# Gegenbauer's addition theorem and the Helmholtz kernel

## Conventions and statement

Let $u$ and $v$ be two sides of a triangle with included angle $\alpha$, and put $x=\cos\alpha$. The third side is $w=\sqrt{u^2+v^2-2uvx}$. We take $0\le v<u$ and real $\nu>0$.

A cylinder function is $Z_\mu=pJ_\mu+qY_\mu$, with constants $p,q$ independent of the order $\mu$. The choice $p=1$, $q=i$ gives the Hankel function $H^{(1)}_\mu$. The Gegenbauer polynomials are defined by $(1-2x\xi+\xi^2)^{-\nu}=\sum_m C_m^{(\nu)}(x)\,\xi^m$. We abbreviate them as $C_m$ and set $C_{-1}=0$. The theorem is

$$\frac{Z_\nu(w)}{w^\nu}=2^\nu\Gamma(\nu)\sum_{m=0}^\infty(\nu+m)\,\frac{Z_{\nu+m}(u)}{u^\nu}\,\frac{J_{\nu+m}(v)}{v^\nu}\,C_m^{(\nu)}(\cos\alpha).\tag{1}$$

At $v=0$ the terms are read as limits, using

$$\frac{J_{\nu+m}(v)}{v^\nu}=\frac{v^m}{2^{\nu+m}\,\Gamma(\nu+m+1)}\left[1+O(v^2)\right].\tag{2}$$

For $\nu=1/2$ the $C_l$ are the Legendre polynomials $P_l$. Define $j_l(u)=\sqrt{\pi/(2u)}\,J_{l+1/2}(u)$, and $h_l$ likewise from $H^{(1)}_{l+1/2}$. Since $2^{1/2}\Gamma(1/2)=\sqrt{2\pi}$, equation (1) becomes $h_0(w)=\sum_l(2l+1)j_l(v)h_l(u)P_l(x)$, where $h_0(w)=-ie^{iw}/w$.

Now take two position vectors of lengths $r_<<r_>$, an angle $\alpha$ apart, whose end points are a distance $R$ apart. With real $k>0$, put $v=kr_<$, $u=kr_>$ and $w=kR$. Then

$$\frac{e^{ikR}}{R}=ik\sum_{l=0}^\infty(2l+1)\,j_l(kr_<)\,h_l(kr_>)\,P_l(\cos\alpha).\tag{3}$$

The left side is $4\pi$ times the Green's function of $-(\nabla^2+k^2)$ that is outgoing for the time factor $e^{-i\omega t}$. Each proof of (1) below therefore also proves this expansion of the Helmholtz kernel.

## Route 1: separation of variables

**The differential equation.** Put $s=w^2$ and $g(s)=Z_\nu(w)/w^\nu$. In this variable Bessel's equation reads

$$4sg''+4(\nu+1)g'+g=0.$$

Hold $u$ fixed, let $F(v,x)=g(u^2+v^2-2uvx)$, and define

$$L=\partial_v^2+\frac{2\nu+1}{v}\,\partial_v+\frac{\Lambda}{v^2},\qquad \Lambda=(1-x^2)\,\partial_x^2-(2\nu+1)\,x\,\partial_x.$$

From $\partial_vs=2(v-ux)$ and $\partial_xs=-2uv$ we find

$$(\partial_vs)^2+\frac{1-x^2}{v^2}(\partial_xs)^2=4s,\qquad Ls=4(\nu+1).$$

The chain rule then gives $LF=4sg''+4(\nu+1)g'=-F$.

**Angular expansion.** The $C_m$ satisfy $\Lambda C_m=-m(m+2\nu)C_m$ and are orthogonal on $[-1,1]$ with weight $(1-x^2)^{\nu-1/2}$. The function $g$ is analytic off the half-line $s\le0$, and $s\ge(u-v)^2>0$ on the interval. Thus $F$ is analytic in $x$ in a neighbourhood of $[-1,1]$. By the expansion theorem for such functions, its Gegenbauer series converges uniformly there:

$$F=\sum_m a_m(v)\,C_m(x),\qquad a_m=\frac{\int_{-1}^1F\,C_m\,(1-x^2)^{\nu-1/2}\,dx}{\int_{-1}^1C_m^2\,(1-x^2)^{\nu-1/2}\,dx}.$$

**Radial equation.** Project $LF=-F$ onto $C_m$ and move $\Lambda$ onto $C_m$ by two integrations by parts. The boundary terms carry the factor $(1-x^2)^{\nu+1/2}$ and vanish, leaving

$$a_m''+\frac{2\nu+1}{v}\,a_m'+\left[1-\frac{m(m+2\nu)}{v^2}\right]a_m=0.$$

Two independent solutions are $v^{-\nu}J_{\nu+m}(v)$ and $v^{-\nu}Y_{\nu+m}(v)$. The second diverges as $v^{-2\nu-m}$ when $v\to0$, whereas $F$ stays bounded. Hence $a_m=A_m(u)\,J_{\nu+m}(v)/v^\nu$.

**The constant.** Expand $F$ in powers of $v$. Each factor $x$ in $s$ comes with a factor $v$, so the coefficient of $v^n$ is a polynomial in $x$ of degree at most $n$. Because $C_m$ is orthogonal to polynomials of lower degree, $a_m$ has no power below $v^m$, and that power comes from the $v^mx^m$ term of $F$.

Repeated use of $(w^{-\mu}Z_\mu)'=-w^{-\mu}Z_{\mu+1}$ gives $g^{(m)}(s)=(-1/2)^m Z_{\nu+m}(w)/w^{\nu+m}$. The required term is therefore

$$\frac{g^{(m)}(u^2)}{m!}\,(-2uvx)^m=\frac{Z_{\nu+m}(u)}{m!\,u^\nu}\,v^mx^m.$$

The leading coefficient of $C_m$ is $2^m\Gamma(\nu+m)/[m!\,\Gamma(\nu)]$. Dividing by it and comparing with (2),

$$\frac{A_m}{2^{\nu+m}\,\Gamma(\nu+m+1)}=\frac{\Gamma(\nu)}{2^m\,\Gamma(\nu+m)}\,\frac{Z_{\nu+m}(u)}{u^\nu}.$$

So $A_m=2^\nu\Gamma(\nu)(\nu+m)Z_{\nu+m}(u)/u^\nu$, which is (1).

## Route 2: recurrences and translation

**The generator.** Introduce Cartesian coordinates $z=ux$ and $y=u\sqrt{1-x^2}$, so that $w^2=y^2+(z-v)^2$. The derivative along $z$ at fixed $y$ is

$$D=x\,\partial_u+\frac{1-x^2}{u}\,\partial_x,$$

and $(\partial_v+D)w^2=0$. We shall build a series that is annihilated by $\partial_v+D$, and then evaluate it by sliding $v$ to zero at constant $w$.

**The ladder.** Let $f_m(u)=Z_{\nu+m}(u)/u^\nu$. The recurrences $Z_{\mu-1}+Z_{\mu+1}=2\mu Z_\mu/u$ and $Z_{\mu-1}-Z_{\mu+1}=2Z_\mu'$ give

$$\frac{f_m}{u}=\frac{f_{m-1}+f_{m+1}}{2(m+\nu)},\qquad f_m'=\frac{mf_{m-1}-(m+2\nu)f_{m+1}}{2(m+\nu)}.\tag{4}$$

The polynomials obey

$$(1-x^2)C_m'=(m+2\nu-1)C_{m-1}-mxC_m=(m+2\nu)xC_m-(m+1)C_{m+1}.$$

Apply $D$ to $\psi_m=f_mC_m$ and insert (4):

$$2(m+\nu)D\psi_m=f_{m-1}\left[mxC_m+(1-x^2)C_m'\right]+f_{m+1}\left[(1-x^2)C_m'-(m+2\nu)xC_m\right].$$

Each bracket reduces to a single polynomial, so

$$2(m+\nu)D\psi_m=(m+2\nu-1)\,\psi_{m-1}-(m+1)\,\psi_{m+1}.\tag{5}$$

**The coefficients.** Consider $S=\sum_m(m+\nu)\,b_m(v)\,\psi_m$. Differentiating term by term and collecting each $\psi_m$ with (5),

$$(\partial_v+D)S=\sum_m\left[(m+\nu)b_m'-\tfrac12mb_{m-1}+\tfrac12(m+2\nu)b_{m+1}\right]\psi_m.$$

The bracket vanishes if the $b_m$ obey the second relation in (4), as $b_m=NJ_{\nu+m}(v)/v^\nu$ does for any constant $N$. By (2), the terms with $m\ge1$ vanish at $v=0$, where $S=N\psi_0/[2^\nu\Gamma(\nu)]$. Choose $N=2^\nu\Gamma(\nu)$. Then $S$ is the right side of (1), and it equals $Z_\nu(u)/u^\nu$ at $v=0$.

**Convergence.** As $\mu\to\infty$, uniformly for bounded positive arguments,

$$J_\mu(v)\sim\frac{(v/2)^\mu}{\Gamma(\mu+1)},\qquad Y_\mu(u)\sim-\frac{\Gamma(\mu)}{\pi}\left(\frac2u\right)^\mu.$$

The part of the $m$th term of $S$ proportional to $p$ thus decays factorially. The part proportional to $q$ behaves as

$$-\frac q\pi\,\frac{2^\nu\Gamma(\nu)}{u^{2\nu}}\left(\frac vu\right)^mC_m(x),\tag{6}$$

with $|C_m(x)|\le C_m(1)=O(m^{2\nu-1})$. By (4) and (5), differentiation shifts indices by one and adds powers of $m$. The series and its differentiated forms therefore converge absolutely and uniformly on compact subsets of $0\le v<u$, which justifies the operations above.

**Transport.** Follow the path on which $y$ is fixed, $z$ is replaced by $z-v+\tau$, and $v$ is replaced by $\tau$, for $0\le\tau\le v$. Along it $dS/d\tau=(\partial_\tau+D)S=0$, provided that $\tau<u(\tau)$. Now

$$u(\tau)^2-\tau^2=w^2+2\tau(z-v)$$

is linear in $\tau$. It equals $w^2>0$ at $\tau=0$ and $u^2-v^2>0$ at $\tau=v$, so the whole path lies in the region of convergence. At $\tau=0$ we have $u(0)=w$, hence $S=Z_\nu(w)/w^\nu$, which is (1).

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Cylinder functions | Bessel's equation and one derivative formula | Two recurrences and the large-order forms |
| Polynomials | Eigenvalue equation, orthogonality, leading coefficient | Recurrences and the bound by $C_m(1)$ |
| Convergence | Expansion theorem for analytic functions | Geometric estimate (6) |
| Uniqueness | Boundedness at $v=0$ | Constancy along a path |
| Role of $v<u$ | Keeps $s=0$ off the angular interval | Gives convergence along the whole path |
| Role of $\nu>0$ | Makes the weight integrable and the $Y$ solution unbounded | Gives the bound on $C_m$ and $m+\nu\ne0$ |

Both routes use (2), and both need $p$ and $q$ independent of the order, because both link $Z_{\nu+m}$ to $Z_\nu$. Neither requires $2\nu$ to be an integer.

If $q=0$, then $g$ is an entire function of $s$, and Route 1 holds for all positive $u$ and $v$. If $q\ne0$ and $v>u$, the terms (6) grow without bound at $x=1$. The Hankel function in (3) must therefore carry the larger radius.

## Application: curved-wave EXAFS at the Ni K edge

We model the extended X-ray absorption fine structure (EXAFS) with a Ni absorber and one fixed neighbour at distance $d$. The premises are:

- A dipole transition from the 1s level emits a p wave, with the polarisation along the bond.
- The photoelectron propagates freely with real wavenumber $k$ and scatters once.
- The neighbour is a spherical potential of radius smaller than $d$, with finitely many nonzero phase shifts $\delta_l$.

Put the origin on the neighbour and the absorber at $\mathbf d$. Let $\mathbf R=\mathbf r-\mathbf d$, let $\theta$ be the angle between $\mathbf R$ and $\mathbf d$, and write $\rho=kd$. For $r<d$, differentiate (3) with respect to $d$, using $h_0'=-h_1$ and $\partial R/\partial d=-\cos\theta$:

$$h_1(kR)\cos\theta=\sum_l(2l+1)\,h_l'(\rho)\,j_l(kr)\,P_l(\cos\alpha).$$

This is the emitted wave expanded about the neighbour. Outside the potential, scattering adds $it_lh_l(kr)$ to each $j_l(kr)$, where $t_l=e^{i\delta_l}\sin\delta_l$.

Near the absorber the scattered wave contains a p component $Bj_1(kR)\cos\theta$. Since $j_1(kR)\to kR/3$, the return amplitude $B$ is three times the derivative of the scattered wave with respect to $kr$ at $r=d$, $\alpha=0$:

$$B=3i\sum_l(2l+1)\,t_l\,[h_l'(\rho)]^2=\frac{3ie^{2i\rho}}{\rho^2}\sum_l(2l+1)(-1)^l\,t_l\,Q_l,$$

$$Q_l=(-1)^l\rho^2e^{-2i\rho}\,[h_l'(\rho)]^2.$$

Setting every $Q_l=1$ gives the plane-wave form $B=3if(\pi)e^{2ikd}/(kd^2)$, with backscattering amplitude $f(\pi)=k^{-1}\sum_l(2l+1)(-1)^lt_l$. The factors $Q_l$ thus carry the curvature of the wave.

The function $h_l(\rho)$ is $(-i)^{l+1}e^{i\rho}/\rho$ times a polynomial in $1/\rho$ that begins $1+il(l+1)/(2\rho)$. At fixed $l$ this gives

$$Q_l=1+\frac{i\,[l(l+1)+2]}{\rho}+O(\rho^{-2}).$$

For an assumed distance $d$ = 2.5 Å, the wavenumbers $k_1$ = 4 Å⁻¹ and $k_2$ = 12 Å⁻¹ correspond to $\rho$ = 10 and 30. The full expression for $Q_l$ gives these values for the model:

| $l$ | $\lvert Q_l\rvert$ at $k_1$ | $\arg Q_l$ at $k_1$ (rad) | $\lvert Q_l\rvert$ at $k_2$ | $\arg Q_l$ at $k_2$ (rad) |
|---|---|---|---|---|
| 0 | 1.010 | 0.199 | 1.001 | 0.067 |
| 1 | 1.000 | 0.403 | 1.000 | 0.133 |
| 2 | 0.981 | 0.812 | 0.998 | 0.267 |
| 3 | 0.951 | 1.431 | 0.994 | 0.468 |
| 4 | 0.911 | 2.271 | 0.990 | 0.736 |

Every tabulated modulus lies within a tenth of 1, while at $k_1$ the curvature turns the $l=4$ contribution to $B$ by more than $\pi/2$ from its plane-wave phase.

How quickly does the curvature phase approach its plane-wave value of zero as the wavenumber rises? The plot shows $\arg Q_l$ for $l=0$ to 4 between $k_1$ and $k_2$ at $d$ = 2.5 Å, together with the first-order term $[l(l+1)+2]/\rho$ for $l=4$, which lies close to the full result. Each phase falls only about as $1/k$, so that at $k_2$ the $l=4$ contribution is still turned by 0.74 rad.

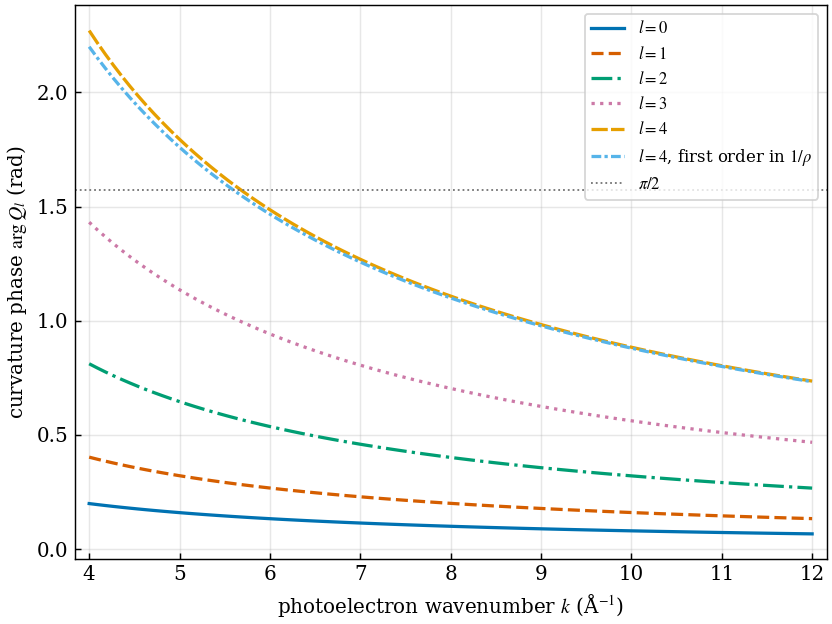

